EXPOSURE LAW FOR A PRECURSOR PULSE OF ARBITRARY SHAPE

Statement

A flat surface takes up a precursor irreversibly and by first-order kinetics at fixed temperature T. Let p(t) be the precursor partial pressure at the surface, and let the exposure delivered up to time t be

X(t) = ∫₀ᵗ p(t′) dt′.

If the surface is fully reactive at t = 0, the fraction of its capacity that is still unreacted at time t is

u(t) = exp[−X(t)/X₁], with X₁ = Nₛ √(2π m k T) / β₀.   (1)

The shape of the pulse enters through its time integral alone. The exposure that leaves an unreacted fraction ε, with 0 < ε < 1, is

X_ε = X₁ ln(1/ε) = Nₛ √(2π m k T) ln(1/ε) / β₀.   (2)

For a triangular pulse of peak pressure p_k and total duration t_b, the exposure is p_k t_b/2 wherever the peak lies within the pulse. The pulse therefore reaches the target ε if and only if

p_k t_b ≥ 2 X_ε.   (3)

Symbols and conventions

m is the mass of one precursor molecule and k is the Boltzmann constant.

Nₛ is the number of precursor molecules fixed per unit area at saturation. It counts molecules, so a molecule that consumes two surface groups counts once.

θ is the number of molecules fixed per unit area divided by Nₛ. It runs from 0 to 1, and u = 1 − θ is the unreacted fraction.

β₀ is the probability that a molecule striking the fully reactive surface is fixed there.

X has the unit of pressure times time. So has X₁: Nₛ contributes m⁻², the square root contributes kg m s⁻¹, and the product is kg m⁻¹ s⁻¹ = Pa s.

Premises

P1. The incident molecules have the velocity distribution of the surface-bound half of a Maxwell gas with number density n(t) and temperature T. The gas is ideal, and p(t) = n(t) k T defines the pressure used here.

P2. An incident molecule is fixed with probability β₀(1 − θ). This is the first-order assumption.

P3. A fixed molecule stays fixed, and no other process changes θ.

P4. T, β₀ and Nₛ are constant during the pulse and the same everywhere on the surface considered.

P5. p(t) is non-negative and piecewise continuous, and its integral over the pulse is finite.

Proof

Step 1: the incident flux. Let v be the velocity component directed towards the surface. Under P1 the number density of molecules with this component between v and v + dv is

n √(m/(2π k T)) exp[−m v²/(2kT)] dv.

Those that strike an area A within a short time dt occupy a slab of thickness v dt and volume A v dt. Dividing their number by A dt and adding the contributions of all v > 0 gives the flux

J = n √(m/(2π k T)) ∫₀^∞ v exp[−m v²/(2kT)] dv.

The substitution s = m v²/(2kT) has ds = (m v/kT) dv, so the integral equals (kT/m) ∫₀^∞ e^(−s) ds = kT/m. Hence

J = n √(kT/(2π m)).

Inserting n = p/(kT) yields

J = p / √(2π m k T).   (4)

Step 2: the rate equation. By P2 the number of molecules fixed per unit area and time is J β₀ (1 − θ). By P3 this is the whole rate of change of the fixed density Nₛθ. Since Nₛ is constant,

Nₛ dθ/dt = β₀ (1 − θ) p(t) / √(2π m k T).

With u = 1 − θ and the definition of X₁ this becomes

du/dt = −p(t) u / X₁.   (5)

Step 3: integration for any pulse shape. At every time where p is continuous, dX/dt = p. Consider the product u exp(X/X₁). Its derivative is

d/dt [u exp(X/X₁)] = exp(X/X₁) [du/dt + p u/X₁] = 0,

where the bracket vanishes by (5). The product is therefore constant on each interval of continuity. At a jump of p both u and X remain continuous, because each is the time integral of a bounded rate near the jump. The constant is thus the same on all intervals. At t = 0 we have X = 0 and u = 1, so the constant is 1 and u = exp(−X/X₁). This is (1). No assumption about the form of p(t) has entered beyond P5.

Step 4: the required exposure. Setting u = ε in (1) and taking logarithms gives −X/X₁ = ln ε, hence X = X₁ ln(1/ε), which is (2). Because u decreases strictly as X increases, this exposure is unique, and any larger exposure leaves less than ε. ∎

Consequences

Successive pulses. If a second pulse follows the first and P3 holds during the interval between them, the exposures add. Then u = exp[−(X_a + X_b)/X₁] = exp(−X_a/X₁) exp(−X_b/X₁), so the unreacted fractions multiply.

Multiples of the target exposure. From (2), X₁ = X_ε/ln(1/ε). Inserting this in (1) gives

u = ε^(X/X_ε).   (6)

Doubling the exposure turns ε into ε², and halving it turns ε into √ε.

Partly reacted start. If u = u₀ at t = 0, the constant in Step 3 is u₀. The exposure that lowers the unreacted fraction to ε < u₀ is then X₁ ln(u₀/ε).

Pressure influenced by the uptake. Step 3 treats p as the pressure history that actually occurs at the surface. It does not require that history to be independent of θ. If consumption lowers the pressure, (1) holds with the lowered p(t) in the integral.

What each premise contributes

First order supplies the logarithm. Replace P2 by the probability β₀ f(θ), where f is continuous and positive for 0 ≤ θ < 1. The rate equation becomes dθ/dt = p f(θ)/X₁. Dividing by f and integrating from the fully reactive state gives

∫₀^θ dϑ/f(ϑ) = X/X₁.

The left side increases strictly with θ, so θ < 1 is still fixed by X alone. The form of the law changes, however. For f = (1 − θ)² the left side is 1/(1 − θ) − 1, and the required exposure is X₁(1/ε − 1) in place of X₁ ln(1/ε).

Irreversibility supplies the independence of shape. Suppose, contrary to P3, that fixed molecules desorb with rate constant κ > 0. Then

dθ/dt = (p/X₁)(1 − θ) − κθ.

For a rectangular pulse of duration τ and exposure X, the pressure is X/τ. With ξ = X/X₁, the solution starting from θ = 0 has at the end of the pulse the value

θ(τ) = [ξ/(ξ + κτ)] [1 − exp(−ξ − κτ)].

At fixed X this tends to 1 − exp(−ξ) as τ → 0 and to 0 as τ → ∞. Two pulses of equal exposure can thus end at different coverages, and the exposure no longer determines the result.

Fixed temperature supplies the equal weight of all parts of the pulse. If T varies in time, and β₀ with it, X₁ becomes a function of time. The argument of Step 3 then gives

u = exp[−∫₀ᵗ p(t′)/X₁(t′) dt′].

Each part of the pulse carries the weight 1/X₁ at its own temperature. When X₁ is constant the weight leaves the integral and (1) returns.

The triangular pulse

Let the pressure rise linearly from 0 to p_k during the time t_r and fall linearly to 0 during the time t_f. The total duration is t_b = t_r + t_f, and

p(t) = p_k t/t_r for 0 ≤ t ≤ t_r,
p(t) = p_k (t_b − t)/t_f for t_r ≤ t ≤ t_b.

On the rising flank, integration gives

X(t) = p_k t²/(2t_r).   (7)

At the peak this equals p_k t_r/2. On the falling flank one adds

∫ from t_r to t of p_k (t_b − t′)/t_f dt′ = p_k [t_f² − (t_b − t)²]/(2t_f),

where t_b − t_r = t_f has been used at the lower limit. The sum is

X(t) = p_k t_b/2 − p_k (t_b − t)²/(2t_f).   (8)

At t = t_b the last term vanishes and X = p_k t_b/2. The rise time has dropped out, and comparison with X_ε gives criterion (3). A rectangular pulse of height p_k delivers the same exposure in the time t_b/2.

The position of the peak does affect the moment t_ε at which the target is reached. There are two cases.

Case A: X_ε ≤ p_k t_r/2. The target is reached on the rising flank, and (7) gives t_ε = √(2 t_r X_ε/p_k).

Case B: p_k t_r/2 < X_ε ≤ p_k t_b/2. The target is reached on the falling flank. Setting X = X_ε in (8) gives

(t_b − t_ε)² = t_f (t_b − 2X_ε/p_k).

Since t_ε ≤ t_b, the non-negative root applies:

t_ε = t_b − √[t_f (t_b − 2X_ε/p_k)].   (9)

Numerical illustration: a triangular diethylzinc transient

A flat surface at T = 450 K receives diethylzinc, Zn(C₂H₅)₂, with molecular mass m = 123.5 amu. The partial pressure rises linearly to p_k = 10 Pa in t_r = 20 ms and returns linearly to zero in t_f = 60 ms. The target is an unreacted fraction ε = 0.01. The surface is a model with an assumed saturation density Nₛ = 5 × 10¹⁴ cm⁻² and an assumed initial reaction probability β₀ = 0.01. The results below belong to this model.

1. Characteristic exposure. The square root in (1) is √(2π m k T) = 8.95 × 10⁻²³ kg m s⁻¹. Multiplication by Nₛ and division by β₀ give X₁ = 0.0447 Pa s.

2. Required exposure. The logarithm is ln(1/ε) = 4.61, so (2) gives X_ε = 0.206 Pa s.

3. Delivered exposure. The duration is t_b = 80 ms, and the area of the triangle is p_k t_b/2 = 0.400 Pa s. This exceeds X_ε, so the pulse meets the target.

4. State at the peak. The exposure up to the peak is p_k t_r/2 = 0.100 Pa s, which is less than X_ε. The unreacted fraction at that moment is exp(−p_k t_r/(2X₁)) = 0.107, and Case B applies.

5. Moment of reaching the target. Equation (9) gives t_ε = 31.8 ms, counted from the start of the pulse.

6. State at the end. The whole pulse leaves the unreacted fraction exp(−p_k t_b/(2X₁)) = 1.31 × 10⁻⁴.

7. Smallest sufficient peak. With the duration kept at t_b, equality in (3) gives a peak pressure of 2X_ε/t_b = 5.15 Pa. A triangle of this height and duration ends at u = ε for every division of t_b into rise and fall.

Step 3 of the proof, the integration for any pulse shape, is illustrated by the unreacted fraction u(t) for three rise times t_r, with p_k = 10 Pa, t_b = 80 ms and X₁ = 0.0447 Pa s held fixed. The earlier the peak, the sooner u falls to the target ε, yet all three curves end at the same value because the delivered exposure is the same.

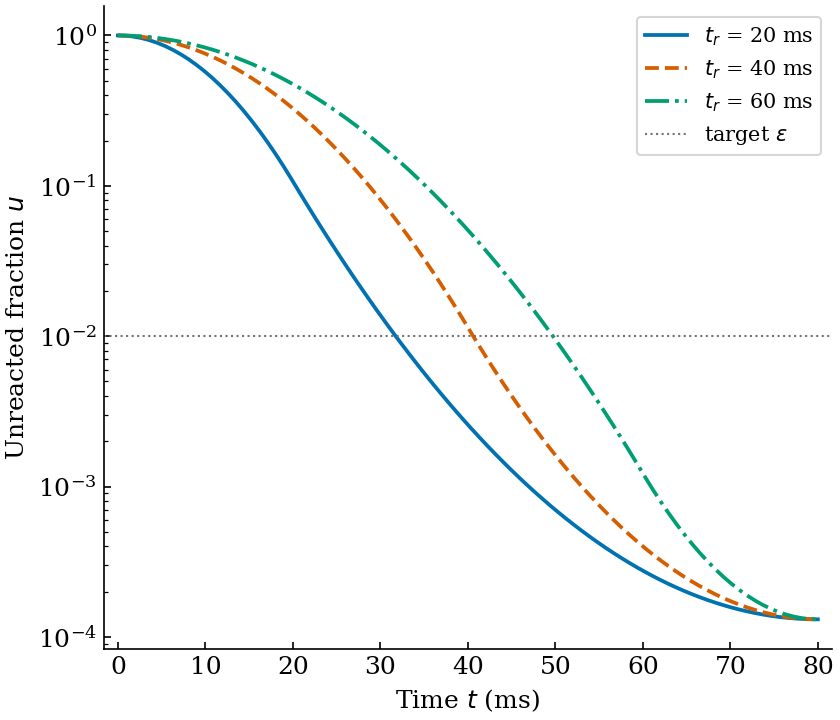

